\section*{An athermal Mach--Zehnder filter from two calibration interferometers}

\textbf{Student.} I want a Mach--Zehnder filter at the vacuum wavelength $\lambda=1310$~nm, with a free spectral range $F_0=200$~GHz and fringes that stay put when the temperature $T$ changes. I have a narrow silicon guide (1) and a wide one (2), with unknown indices. For each there is a calibration interferometer built from that guide alone, with an arm-length difference $\ell=100~\mu$m. These are the readings at $\lambda$ and the working temperature, made for the exercise:

\begin{center}
\begin{tabular}{lcc}
\hline
Guide & Free spectral range $F_i$ (GHz) & Fringe drift $s_i=d\lambda/dT$ (pm/K)\\
\hline
1, narrow & $681\pm1$ & $50.6\pm0.3$\\
2, wide & $779\pm1$ & $68.1\pm0.3$\\
\hline
\end{tabular}
\end{center}

The errors are independent, with the standard uncertainties $\sigma_F$ and $\sigma_s$ shown; $\ell$ and $\lambda$ count as free of error. Can four numbers be enough?

\textbf{Lecturer.} First we need a model. Each guide carries one lossless mode of effective index $n_i(\omega,T)$, where $\omega=2\pi c/\lambda$. One arm contains a length $L_1$ of guide 1, the other a length $L_2$ of guide 2, and all remaining sections are identical in both arms. The temperature is uniform, the lengths are fixed, and the couplers are ideal and balanced. One output then transmits the fraction $\cos^2(\phi/2)$, with
\begin{equation}
\phi=\frac{\omega}{c}\,(n_1L_1-n_2L_2).
\end{equation}
Define the group indices $n_{gi}=n_i+\omega\,\partial n_i/\partial\omega$ and the thermo-optic coefficients $b_i=\partial n_i/\partial T$, all taken positive. These are our four unknowns, and
\begin{equation}
d\phi=\frac{n_{g1}L_1-n_{g2}L_2}{c}\,d\omega+\frac{\omega}{c}\,(b_1L_1-b_2L_2)\,dT.
\end{equation}
Take $\phi$ linear in $\omega$ over one fringe. At fixed $T$, a phase step of $2\pi$ gives the free spectral range $F$ in ordinary frequency. Following one fringe means $d\phi=0$, and with $d\lambda/\lambda=-d\omega/\omega$ that gives its drift $s$:
\begin{equation}\label{eq:forward}
F=\frac{c}{|n_{g1}L_1-n_{g2}L_2|},\qquad
s=\lambda\,\frac{b_1L_1-b_2L_2}{n_{g1}L_1-n_{g2}L_2}.
\end{equation}
For finite $F$, the fringes are therefore stationary to first order in temperature when
\begin{equation}\label{eq:athermal}
L_1\frac{\partial n_1}{\partial T}=L_2\frac{\partial n_2}{\partial T}.
\end{equation}

\textbf{Student.} Then any two guides will do. I just choose $L_2=b_1L_1/b_2$.

\textbf{Lecturer.} Put that choice into the denominator:
\begin{equation}
n_{g1}L_1-n_{g2}L_2=b_1L_1\left(\frac{n_{g1}}{b_1}-\frac{n_{g2}}{b_2}\right).
\end{equation}
If the two ratios $n_g/b$ agree, you have cancelled the frequency dependence together with the temperature dependence, and $F$ diverges. A filter needs different ratios; different $b_i$ are not sufficient.

\textbf{Student.} But I do not know the ratios.

\textbf{Lecturer.} You have read them off. With the same guide in both arms, Eq.~\eqref{eq:forward} becomes $F_i=c/(n_{gi}\ell)$ and $s_i=\lambda b_i/n_{gi}$. Each ratio is thus $\lambda/s_i$, and your drifts differ by $17.5\pm0.4$~pm/K. Inverting,
\begin{equation}
n_{gi}=\frac{c}{F_i\ell},\qquad b_i=\frac{c\,s_i}{\lambda F_i\ell}.
\end{equation}
Let $\delta$ denote a read or inferred value minus the true one, and write $f_i=\delta F_i/F_i$ and $e_i=\delta s_i/s_i$. To first order,
\begin{equation}
\frac{\delta n_{gi}}{n_{gi}}=-f_i,\qquad \frac{\delta b_i}{b_i}=e_i-f_i.
\end{equation}
Independent errors add in quadrature. For our model guides we obtain $n_{g1}=4.402\pm0.006$ and $n_{g2}=3.848\pm0.005$. The thermo-optic coefficients are $b_1=1.70 \times 10^{-4}~\mathrm{K}^{-1}$ and $b_2=2.00 \times 10^{-4}~\mathrm{K}^{-1}$, with relative uncertainties of 0.61\% and 0.46\%.

\textbf{Student.} I object twice. You froze the lengths, although a heated chip may expand. And you never found $n_1$ and $n_2$.

\textbf{Lecturer.} With a linear expansion coefficient $\alpha$,
\begin{equation}
\frac{\partial(n_iL_i)}{\partial T}=L_i\left(\frac{\partial n_i}{\partial T}+\alpha n_i\right).
\end{equation}
The bracket then replaces $b_i$ throughout. If the calibration devices and the filter expand alike, the readings supply that very combination. As for $n_i$, add to it a constant divided by $\omega$. Neither $n_{gi}$ nor $b_i$ changes, while $\phi$ shifts by a constant. Your readings thus determine the spacing and drift of the fringes and leave their absolute position open.

\textbf{Student.} Then give me the lengths.

\textbf{Lecturer.} Use the group delays $\tau_i=n_{gi}L_i/c=L_i/(\ell F_i)$. Equation~\eqref{eq:forward} now reads
\begin{equation}\label{eq:delays}
F=\frac{1}{|\tau_1-\tau_2|},\qquad s=\frac{s_1\tau_1-s_2\tau_2}{\tau_1-\tau_2}.
\end{equation}
Condition~\eqref{eq:athermal} becomes $s_1\tau_1=s_2\tau_2$. Since $s_2>s_1$, the narrow arm has the longer delay, so $\tau_1-\tau_2=1/F_0$. The two linear equations give $\tau_i=w_i/F_0$, that is,
\begin{equation}\label{eq:design}
L_i=\ell\,\frac{F_i}{F_0}\,w_i,\qquad
w_1=\frac{s_2}{s_2-s_1},\qquad w_2=\frac{s_1}{s_2-s_1},
\end{equation}
with $w_1-w_2=1$. Here $w_1=3.89$ and $w_2=2.89$, so $L_1=1325~\mu$m and $L_2=1126~\mu$m.

\textbf{Student.} You divide by a difference of two readings. That must magnify the errors.

\textbf{Lecturer.} It does. Logarithmic differentiation of Eq.~\eqref{eq:design} gives
\begin{equation}\label{eq:lengtherrors}
\frac{\delta L_1}{L_1}=f_1+w_2(e_1-e_2),\qquad
\frac{\delta L_2}{L_2}=f_2+w_1(e_1-e_2).
\end{equation}
The standard uncertainties are $28~\mu$m for $L_1$ and $32~\mu$m for $L_2$.

\textbf{Student.} Then the filter I build will drift. At the ideal lengths both terms in the numerator of Eq.~\eqref{eq:delays} equal $A/F_0$, and the denominator is $1/F_0$. To first order the residual drift is
\begin{equation}\label{eq:residual}
s_{\mathrm{res}}=A\left(\frac{\delta L_1}{L_1}-\frac{\delta L_2}{L_2}\right),\qquad
A=\frac{s_1s_2}{s_2-s_1}=197~\mathrm{pm/K}.
\end{equation}
Adding the two relative length errors in quadrature, I get 7.1~pm/K.

\textbf{Lecturer.} Your equation is right, but your addition presumes independent length errors. Both contain $e_1-e_2$, and Eq.~\eqref{eq:lengtherrors} gives them a correlation coefficient of 0.997. Substitute before squaring, and use $w_1-w_2=1$:
\begin{equation}
s_{\mathrm{res}}=A\,(f_1-f_2-e_1+e_2).
\end{equation}
These four errors are independent, so the standard uncertainty of the drift about zero is
\begin{equation}\label{eq:sigma}
\sigma_{\mathrm{res}}=A\sqrt{\sigma_s^2\left(\frac{1}{s_1^2}+\frac{1}{s_2^2}\right)+\sigma_F^2\left(\frac{1}{F_1^2}+\frac{1}{F_2^2}\right)}
=1.5~\mathrm{pm/K}.
\end{equation}
That is smaller by a factor of 34 than the drift of a filter made from the narrow guide alone. Notice also that $A$ diverges as $s_2$ approaches $s_1$: nearly equal ratios $n_g/b$ make the arms long and the cancellation uncertain.

\textbf{Student.} Surely length errors of that size spoil the free spectral range.

\textbf{Lecturer.} Differentiate the first of Eqs.~\eqref{eq:delays}. The filter as built has
\begin{equation}
\frac{F-F_0}{F_0}=-w_1\frac{\delta L_1}{L_1}+w_2\frac{\delta L_2}{L_2}=-w_1f_1+w_2f_2.
\end{equation}
The drift errors drop out, because they add the same delay to both arms. The remaining standard uncertainty is $F_0\sigma_F\sqrt{w_1^2/F_1^2+w_2^2/F_2^2}=1.4$~GHz.

\textbf{Student.} Suppose my thermometer has a wrong scale factor. Then the drift errors are not independent.

\textbf{Lecturer.} Both $s_i$ are then multiplied by one factor, and so are the inferred $b_i$. But $w_1$ and $w_2$ are functions of $s_1/s_2$, so the lengths in Eq.~\eqref{eq:design} do not change. You would report wrong thermo-optic coefficients and build the same filter.

\textbf{Student.} And if I need $\sigma_{\mathrm{res}}=0.5$~pm/K, can I get there with better drift readings?

\textbf{Lecturer.} Set $\sigma_s=0$ in Eq.~\eqref{eq:sigma}. The errors of the $F_i$ leave a floor
\begin{equation}
\sigma_0=A\,\sigma_F\sqrt{F_1^{-2}+F_2^{-2}}=0.38~\mathrm{pm/K},
\end{equation}
which lies below your target. Solving Eq.~\eqref{eq:sigma} for the permitted uncertainty of each drift reading gives
\begin{equation}
\sigma_s=\frac{\sqrt{\sigma_{\mathrm{res}}^2-\sigma_0^2}}{A\sqrt{s_1^{-2}+s_2^{-2}}}=0.066~\mathrm{pm/K}.
\end{equation}
A target below $\sigma_0$ requires better readings of the free spectral ranges too. These results hold at $\lambda$, to first order in the temperature change and in the reading errors, for arms that share one temperature, have the calibrated cross-sections and are made to the computed lengths.

Equation~\eqref{eq:sigma} adds the errors of the drift readings to the floor in quadrature, and the plot follows it as $\sigma_s$ varies, with the four readings and $\sigma_F=1$~GHz held fixed. From 1.5~pm/K at your present $\sigma_s=0.3$~pm/K, the curve falls to your target at $\sigma_s=0.066$~pm/K and then levels off at $\sigma_0=0.38$~pm/K. The upper curve treats the two length errors as independent: it has the same floor, but overestimates the uncertainty by a factor approaching $\sqrt{w_1^2+w_2^2}=4.8$ where the drift readings dominate.

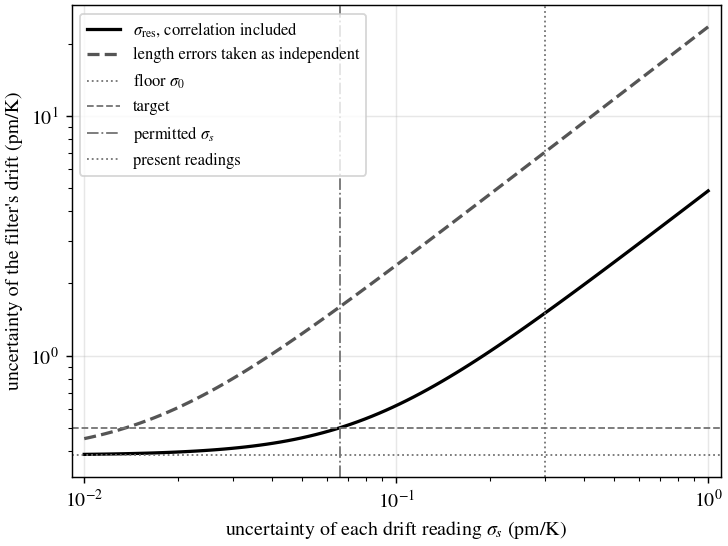

